Two Slater determinants, P and Q, are built from restricted orbitals, each with equally many α and β electrons, so $M=0$. All spins are rotated together while the spatial orbitals stay fixed, and the exact overlap with the unrotated state is plotted. The bright band running up the middle of panel (a) shows $M=0$ for P: a turn about $z$ alone changes nothing. Turns about $x$, in panel (b), reveal the total spin $S$.

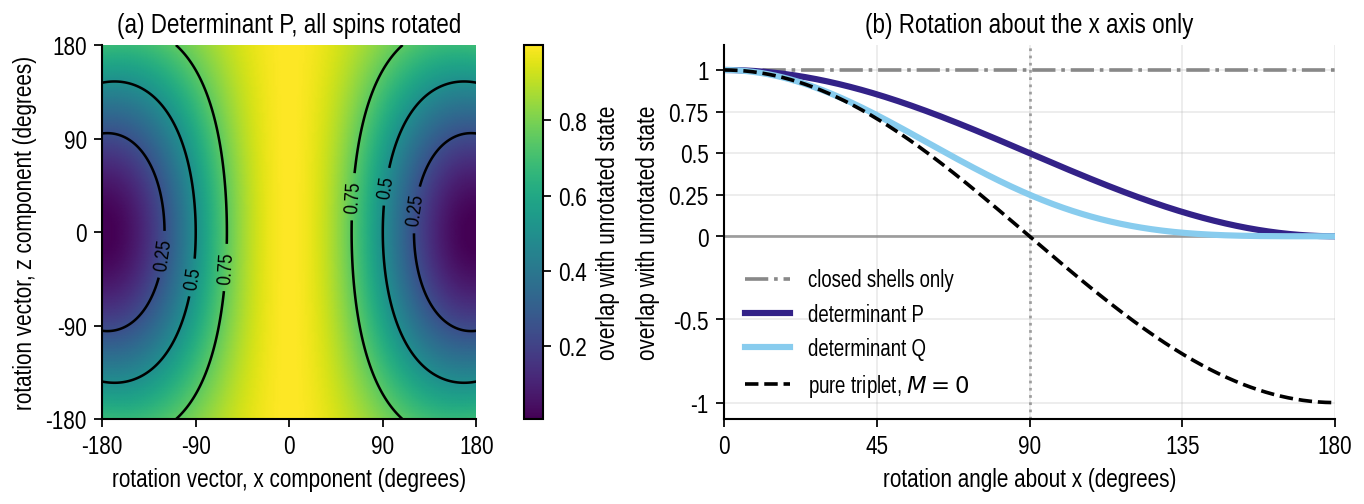

**Question.** Determinant Q contains no spin higher than $S=2$. Judging from its curve in panel (b), what is the probability that a measurement of $S^2$ on Q finds a singlet?

- **A.** 0
- **B.** 1/4
- **C.** 1/3
- **D.** 1/2

**Answer: C.**

A rotation does not mix different $S$, so the overlap is a sum of one term per spin. For $M=0$ each term is a Legendre polynomial in the cosine of the rotation angle $\theta$:

$$O(\theta)=w_0+w_1\cos\theta+w_2\,\tfrac12(3\cos^2\theta-1),\qquad w_0+w_1+w_2=1,$$

where $w_S$ is the probability of spin $S$. Two points on the light blue curve fix all three weights.

At the right edge, the triplet term has changed sign and the other two have returned to their starting values. Q ends on the horizontal zero line, so $w_0+w_2=w_1=\tfrac12$.

At the dotted line the triplet term vanishes. Call the height of Q there $h$; then $w_0-\tfrac12w_2=h$. Eliminating $w_2$ gives

$$w_0=\frac{1+4h}{6}.$$

The height read from the figure gives one third, which leaves one sixth for the quintet.

**Why the others fail**

- **A** has support near the left edge, where Q and the dashed triplet bend down together. That initial curvature measures only $\langle S_x^2\rangle$, which is the same for both states. With $w_0=0$ and the right edge respected, triplet and quintet would share the weight equally, and Q would pass the dotted line at $-0.25$.
- **B** takes the height at the dotted line for the singlet weight, as if only the triplet had to be removed. The quintet is still present there, and it counts negatively. With $w_0=w_2=\tfrac14$ the curve would cross the dotted line at 0.125.
- **D** satisfies the right edge but assigns all the even-spin weight to the singlet. The overlap would then be $\tfrac12(1+\cos\theta)$, which is the dark blue curve: this is the answer for P.